# Emission noise of three point contacts at equal electrical power

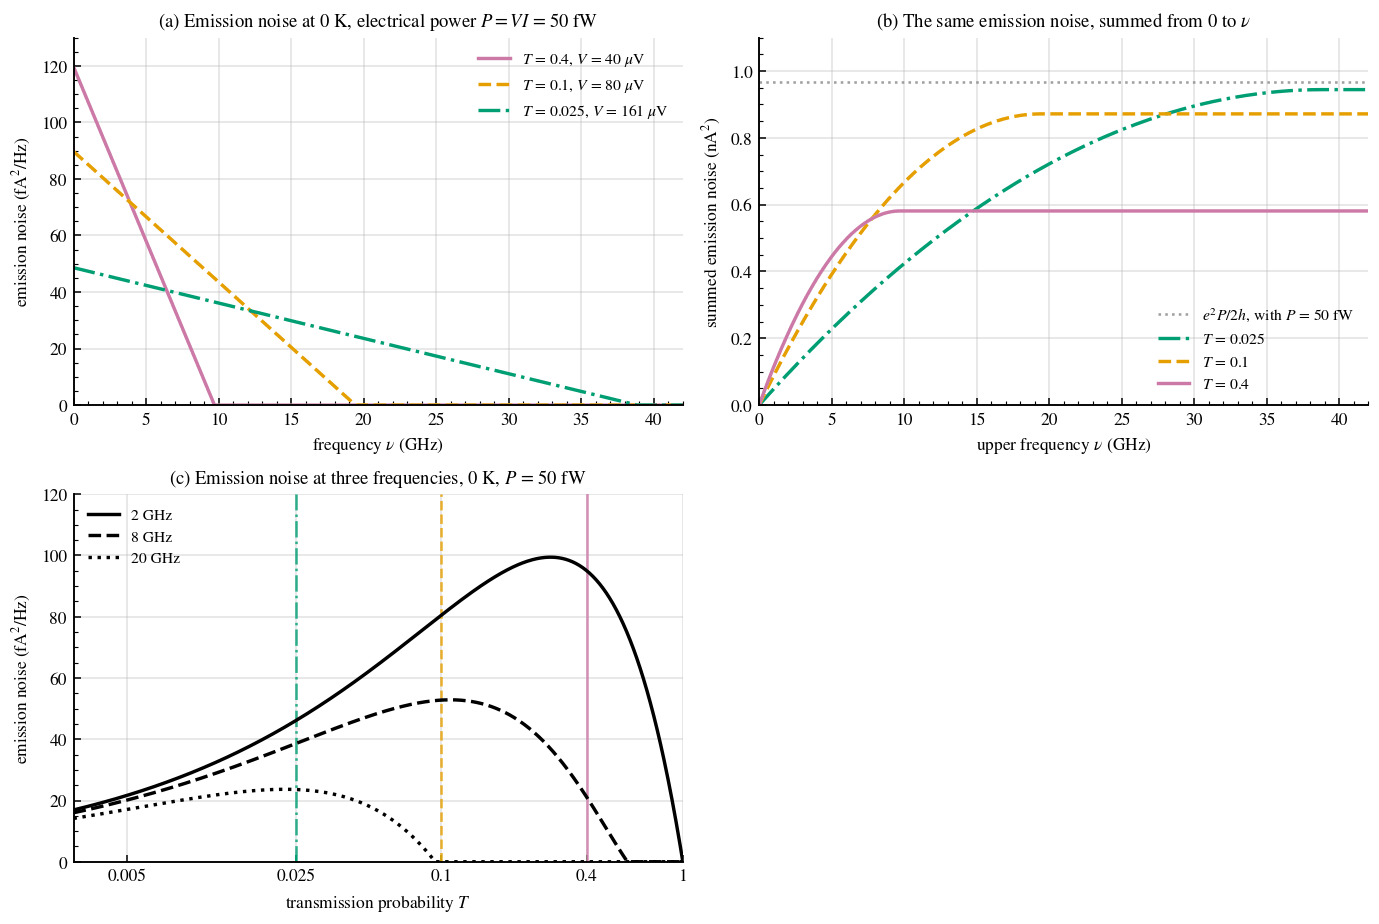

**Figure 1.** Calculated emission noise, the part of the current fluctuations that can give energy to a detector, for a narrow contact with one conducting channel. An electron passes with probability $T$. The model assumes zero temperature, constant $T$ and non-interacting electrons; the electrical power is always $P=50$ fW. (a) Noise against frequency $\nu$. (b) The same noise summed from zero to $\nu$; the dotted line is $e^2P/2h$. (c) Noise against $T$ at three frequencies; vertical lines mark the contacts of (a) and (b).

Each contact is the strongest emitter in one frequency band, bounded by the crossings along the upper edge of (a). One electron can release at most $eV$, so emission stops at $\nu=eV/h$. At fixed power, $TV^2$ is constant: a fourfold smaller $T$ doubles the voltage $V$ and hence the cutoff. The price is a lower start, since the noise at zero frequency is proportional to $T(1-T)V$. The three contacts are not always the best possible choices: in (c), the 2 GHz curve peaks between two of the vertical lines.

A detector that collects everything from zero frequency upwards ranks the contacts differently. At 6 GHz the orange line is above the pink one in (a), yet pink still leads in (b), thanks to its surplus at lower frequencies. Because both lines are straight, orange needs as wide a band after their crossing as before it to catch up, so the curves in (b) meet at about twice that frequency.

Over the full band, teal wins. Each total is the area of a triangle in (a); for pink, $\tfrac12\times120\ \mathrm{fA^2/Hz}\times9.7\ \mathrm{GHz}\approx0.58\ \mathrm{nA^2}$, the height of its plateau in (b). Height times width scales as $T(1-T)V^2$, so at fixed power only the factor $1-T$ distinguishes the totals. Teal already reaches 97.5% of the dotted limit: reducing $T$ further would mainly spread the noise over a wider band.